# Which way does the moment of Ir⁴⁺ in K₂PtCl₆ move?

**Lecturer:** Iridium(IV) is diluted in K₂PtCl₆ and held at 300 K. Change one thing: the temperature, the spin–orbit coupling, or the number of electrons in the $t_{2g}$ shell. Which way does the effective moment go, and how far? I want the sign by reasoning before any calculation.

**Student:** For which crystal, exactly? Real ones have all sorts of complications.

**Lecturer:** For a model of it, with these premises. Each iridium ion sits in a regular octahedron of chloride ions. Its five d electrons are all in $t_{2g}$, and the $e_g$ states are left out. The ions do not interact, and the response of the host is subtracted. The spin–orbit constant is assumed to be $\zeta$ = 0.4 eV.

The susceptibility per ion is $\chi=\mu_0\,\partial m/\partial B$ at $B\to0$, in SI units, so it is a volume. The effective moment, in units of $\mu_B$, is defined by

$$\mu_{\rm eff}^2=\frac{3k_BT\,\chi}{\mu_0\mu_B^2},\qquad x=\frac{\zeta}{k_BT}.$$

## The starting point

**Student:** Five electrons in $t_{2g}$ leave one hole with spin ½. Isn't the moment just $\sqrt3$, with nothing left to respond?

**Lecturer:** That counts the spin alone. Within $t_{2g}$ the orbital angular momentum acts as $-\mathbf l$ with $l=1$, in units of $\hbar$. With a spin g-factor of 2, one electron has

$$h=-\zeta\,\mathbf l\cdot\mathbf s+\mu_BB\,M,\qquad M=-l_z+2s_z .$$

**Student:** That is one electron. You have five.

**Lecturer:** The trace of $h$ over the six $t_{2g}$ states is zero. The energy of five electrons is therefore minus the energy of the missing one. Electron repulsion shifts all six states of $t_{2g}^5$ equally, because they form a single term. So the levels are those of $+\zeta\,\mathbf l\cdot\mathbf s-\mu_BB\,M$, and the sign of the field term drops out of $\chi$.

For $j=1/2$ we have $\mathbf l\cdot\mathbf s=-1$, and for $j=3/2$ it is $1/2$. A doublet at $-\zeta$ lies below a quartet at $+\zeta/2$. The gap is $3\zeta/2$.

**Student:** And the moments of these levels?

**Lecturer:** Take $m_j=1/2$. The product states $|1,\downarrow\rangle$ and $|0,\uparrow\rangle$ have $M=-2$ and $M=+1$. The two levels contain

$$|\tfrac12\rangle=\sqrt{\tfrac23}\,|1,\downarrow\rangle-\sqrt{\tfrac13}\,|0,\uparrow\rangle,\qquad
|\tfrac32\rangle=\sqrt{\tfrac13}\,|1,\downarrow\rangle+\sqrt{\tfrac23}\,|0,\uparrow\rangle .$$

The diagonal elements of $M$ are $-1$ in the doublet and $0$ in the quartet. The element between them is $-\sqrt2$. The states with $m_j=-1/2$ give the same squares. The quartet states $m_j=\pm3/2$ have $M=0$ and no partner in the doublet.

Van Vleck's formula then gives the response. Each state $a$ contributes a permanent part and an induced part:

$$\frac{\chi}{\mu_0\mu_B^2}=\frac1Z\sum_a e^{-E_a/k_BT}\left[\frac{M_{aa}^2}{k_BT}+2\sum_{b:\,E_b\ne E_a}\frac{|M_{ba}|^2}{E_b-E_a}\right],\qquad Z=\sum_a e^{-E_a/k_BT}.$$

It applies in this form because $M$ is diagonal inside each level. Inserting the elements,

$$\mu_{\rm eff}^2(d^5)=\frac{3x+8-8e^{-3x/2}}{x\left(1+2e^{-3x/2}\right)} .$$

This is Kotani's result for one hole.

**Student:** I can't read a sign off that.

**Lecturer:** Then keep an account. For a level, let $P$ be three times the average of $M_{aa}^2$, and let $I$ be three times the average of $\sum_b|M_{ba}|^2$ to other levels. If the lowest level alone is populated and couples across one gap $\Delta$,

$$\mu_{\rm eff}^2\approx P+I\,\frac{2k_BT}{\Delta}.$$

For the doublet $P=3$ and $I=6$, so with $\Delta=3\zeta/2$ we get $\mu_{\rm eff}^2\approx3+8/x$. At 300 K, $x$ = 15.5 and $e^{-3x/2}$ = 8.3 × 10⁻¹¹. The full formula gives $\mu_{\rm eff}$ = 1.88 and $\chi$ = 0.0306 Å³ per ion.

## Change 1: cool the crystal

**Student:** Cool it to 100 K. A paramagnet gets more magnetic in the cold, so shouldn't the moment go up?

**Lecturer:** Separate the two quantities. What happens to $P$ and to the induced term?

**Student:** $P$ stays. The induced term in $\mu_{\rm eff}^2$ is proportional to $T$, so it shrinks. The moment goes down, towards $\sqrt3$.

**Lecturer:** Good. And the susceptibility?

**Student:** Dividing by $3k_BT$,

$$\chi\approx\mu_0\mu_B^2\left(\frac1{k_BT}+\frac{8}{3\zeta}\right).$$

The first term grows threefold and the second does not move. So $\chi$ rises, but by less than a factor of three.

**Lecturer:** Now calculate. The moment falls from 1.88 to 1.78. The susceptibility rises by a factor of 2.71. Both signs are as you predicted.

## Change 2: strengthen the coupling instead

**Student:** The formula contains $x$ alone. Then tripling $\zeta$ at 300 K is the same experiment as cooling to 100 K.

**Lecturer:** The same for which quantity?

**Student:** For the moment. $x$ is the same in both cases, so $\mu_{\rm eff}$ must be the same.

**Lecturer:** Yes. Now predict the sign for $\chi$ before you claim more.

**Student:** In my last expression the term $1/k_BT$ stays fixed and $8/(3\zeta)$ shrinks. So $\chi$ falls. In the cooling experiment it rose!

**Lecturer:** That is the difference. With $\zeta$ = 1.20 eV at 300 K the moment is 1.78, as after cooling. But $\chi$ is now 0.902 times its starting value, whereas cooling multiplied it by 2.71. Equal moments at different temperatures mean different susceptibilities, because $\chi$ carries the extra factor $1/T$.

## Change 3: weaken the coupling

**Student:** Then weakening is easy. A smaller $\zeta$ closes the gap, the field mixes in more of the quartet, and the moment rises.

**Lecturer:** For a moderate step, yes. Take an assumed weaker coupling of 0.3 eV at 300 K. The moment rises from 1.88 to 1.92. At fixed temperature $\chi$ follows $\mu_{\rm eff}^2$, and it gains 4.9 percent. What if you keep going, down to $\zeta=0$?

**Student:** Without coupling, spin and orbital moment add independently: $\mu_{\rm eff}^2=l(l+1)+4s(s+1)=5$. So the moment climbs steadily to $\sqrt5$?

**Lecturer:** Test the word "steadily" from the other end. Start at $\zeta=0$ and switch on a little coupling. What are $P+I$ for the two levels?

**Student:** Nine for the doublet. For the quartet $P=0$, and two of its four states have $|M_{ba}|^2=2$, so $I=3$. The sum is three.

**Lecturer:** At weak coupling the gap is small compared with $k_BT$. To first order in $x$ the Boltzmann weights are $1+x$ for each doublet state and $1-x/2$ for each quartet state. The cyclic property of the trace lets this first-order correction multiply $M^2$ directly. Hence

$$\mu_{\rm eff}^2\approx\frac{2\cdot9\,(1+x)+4\cdot3\,(1-x/2)}{6}=5+2x .$$

**Student:** So a little coupling *raises* the moment above $\sqrt5$. But strong coupling pushes it down to $\sqrt3$. There has to be a maximum in between.

**Lecturer:** And there is one maximum. Put $u=3x/2$. Differentiating the formula gives

$$\frac{d\mu_{\rm eff}^2}{du}=\frac{6e^{-u}g(u)}{u^2(1+2e^{-u})^2},\qquad g(u)=u^2+6u-2-2e^{u}+4e^{-u}.$$

Here $g(0)=g'(0)=0$. The second derivative $g''=2-2e^{u}+4e^{-u}$ starts at 4 and decreases without bound. So $g'$ first rises from zero and then falls through zero once, and $g$ does the same after it. The slope of the moment changes sign once, at $x$ = 1.30.

**Student:** And where is that for our crystal at 300 K?

**Lecturer:** At $\zeta$ = 33.7 meV, where the moment is 2.54. Below that coupling, further weakening lowers the moment, and it ends at $\sqrt5$ = 2.24. So your sign rule, "weaker coupling, larger moment", holds in this model for $x$ above 1.30.

## Change 4: take away one more electron

**Student:** Let me pick one. Make it $t_{2g}^4$ with the same $\zeta$ and the same octahedron. I remember that the ground state is a singlet with $J=0$. No moment in the ground state, so surely $\mu_{\rm eff}$ drops?

**Lecturer:** You have looked at $P$. What about $I$?

**Student:** I need the states for that.

**Lecturer:** Add a premise: repulsion selects the term with two parallel hole spins, $S=1$, and $l=1$, and other terms are left out. In the stretched state one hole has $m_l=1$ and the other $m_l=0$, both with spin up. There $\sum_i\mathbf l_i\cdot\mathbf s_i$ has the value 1/2, while $\mathbf l\cdot\mathbf S=1$. The coupling is therefore $(\zeta/2)\,\mathbf l\cdot\mathbf S$. It puts $J=0,1,2$ at $-\zeta$, $-\zeta/2$ and $+\zeta/2$.

In product states $|m_l,m_S\rangle$ the singlet is

$$|J{=}0\rangle=\frac{|1,-1\rangle-|0,0\rangle+|-1,1\rangle}{\sqrt3}.$$

Now $M=-m_l+2m_S$ is $-3$, $0$ and $+3$ on these three.

**Student:** So $M|J{=}0\rangle$ is $\sqrt3\,(-|1,-1\rangle+|-1,1\rangle)$. Its squared length is 6.

**Lecturer:** And it is antisymmetric under exchange of $m_l$ and $m_S$, so it lies wholly in $J=1$, at a gap of $\zeta/2$.

**Student:** Then $P=0$, but $I=18$, and the gap is three times smaller than before. The account gives $\mu_{\rm eff}^2\approx18\cdot4/x=72/x$. Against $3+8/x$ for the single hole, that can *win*.

**Lecturer:** When?

**Student:** When $64/x>3$, so $x<64/3$, or $k_BT>3\zeta/64$. That is 218 K here. At 300 K the extra hole raises the moment, and at 100 K it lowers it.

**Lecturer:** Check it with the full expression. The remaining elements of $M$ follow in the same way:

- $J=1$ has $M_{aa}=0,\pm1/2$, so $\sum M_{aa}^2=1/2$.
- $J=2$ has $M_{aa}=0,\pm1/2,\pm1$, so $\sum M_{aa}^2=5/2$.
- Between $J=1$ and $J=2$, the states $m=0$ contribute $9-6=3$ and the states $m=\pm1$ contribute $9/4$ each. The sum is $15/2$, across a gap $\zeta$.

Van Vleck's formula gives

$$\mu_{\rm eff}^2(d^4)=\frac{3\left[24+\left(\frac x2-9\right)e^{-x/2}+\left(\frac{5x}2-15\right)e^{-3x/2}\right]}{x\left[1+3e^{-x/2}+5e^{-3x/2}\right]} .$$

At 300 K the moment is 2.16, compared with 1.88 for one hole. At 100 K it is 1.25, compared with 1.78.

Taking away one more electron changes the moment in opposite directions on the two sides of 218 K, as the full expressions show when plotted against temperature at fixed $\zeta$ = 0.4 eV. The moment for two holes climbs steeply from near zero, while that for one hole rises slowly from about $\sqrt3$, and the curves cross at the marked temperature.

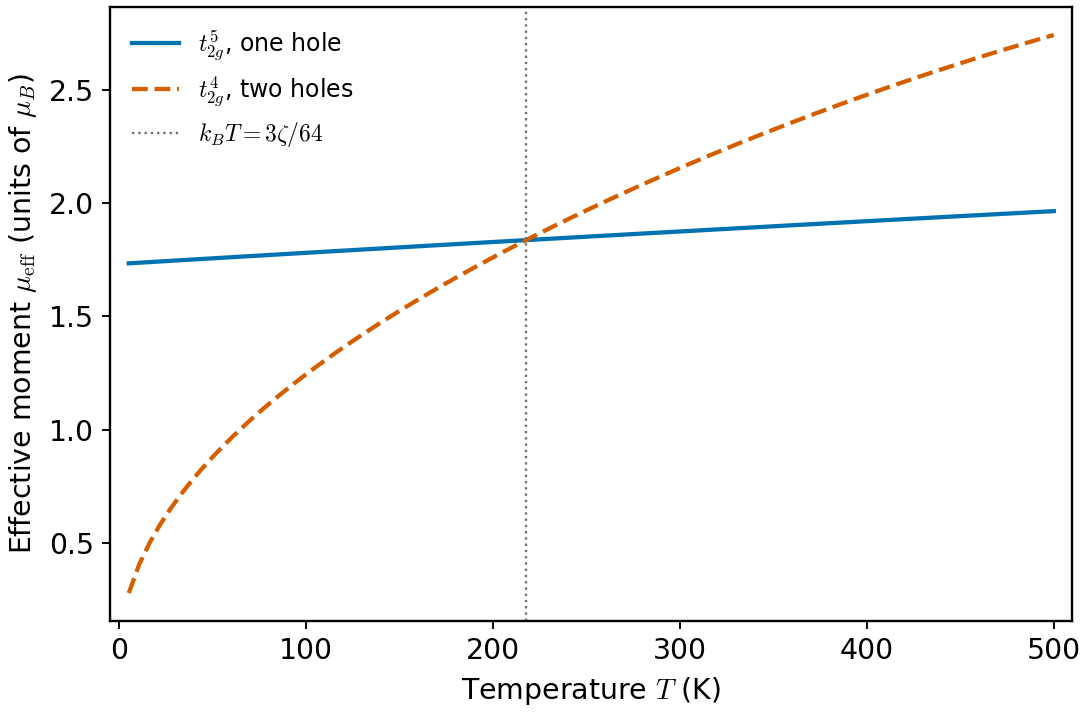

**Student:** So a singlet ground state can show the larger effective moment. But if I keep cooling, the moment goes to zero. Doesn't the magnetism vanish?

**Lecturer:** The moment does, as $\sqrt T$. Put $72/x$ into $\chi$ and the temperature cancels. For $N$ ions per volume, the volume susceptibility tends to

$$\chi_V(0)=\frac{24\,N\mu_0\mu_B^2}{\zeta}.$$

Per ion this is 0.0405 Å³. The singlet is polarised by the field, and that polarisation remains at $T=0$.

## Change 5: one electron in place of one hole

**Student:** Last one. Swap the hole for a single electron: $t_{2g}^1$, same $\zeta$. It is again spin ½ with $l=1$. Shouldn't the moment stay put?

**Lecturer:** At $\zeta=0$ it does: both have $\sqrt5$. What does the coupling do?

**Student:** For one electron it is $-\zeta\,\mathbf l\cdot\mathbf s$. The order of levels is reversed, and the quartet is lowest. It has $P=0$ and $I=3$ with the gap $3\zeta/2$. So $\mu_{\rm eff}^2\approx4/x$, with no permanent part. The moment falls, and by a lot.

**Lecturer:** Reversing the coupling means replacing $x$ by $-x$ in the one-hole formula:

$$\mu_{\rm eff}^2(d^1)=\frac{8+(3x-8)e^{-3x/2}}{x\left(2+e^{-3x/2}\right)} .$$

At 300 K this gives 0.508, down from 1.88.

**Student:** Yet a quartet has four states. How can it have no permanent moment?

**Lecturer:** Because in every one of the four, the orbital part $-l_z$ and the spin part $2s_z$ cancel on average.

## The answers side by side

**Student:** Let me write them down. The start is one hole at 300 K with $\zeta$ = 0.4 eV, and each row changes one thing.

| Change | Reason | $\mu_{\rm eff}$ | $\chi$ relative to start |
|---|---|---|---|
| none | doublet, $P=3$, $I=6$ | 1.88 | 1 |
| cool to 100 K | induced term of $\mu_{\rm eff}^2$ shrinks | 1.78 | 2.71 |
| $\zeta$ raised to 1.20 eV | wider gap | 1.78 | 0.902 |
| $\zeta$ lowered to 0.3 eV | narrower gap | 1.92 | 1.05 |
| one more hole | $P=0$, but $I=18$ and gap $\zeta/2$ | 2.16 | 1.32 |
| one electron, no hole | quartet lowest, $P=0$, $I=3$ | 0.508 | 0.0735 |

**Lecturer:** The "Reason" column carries the method. Find the lowest level, split its squared moment into $P$ and $I$, and compare the gap with $k_BT$. The sign of each change in the table follows from those three steps.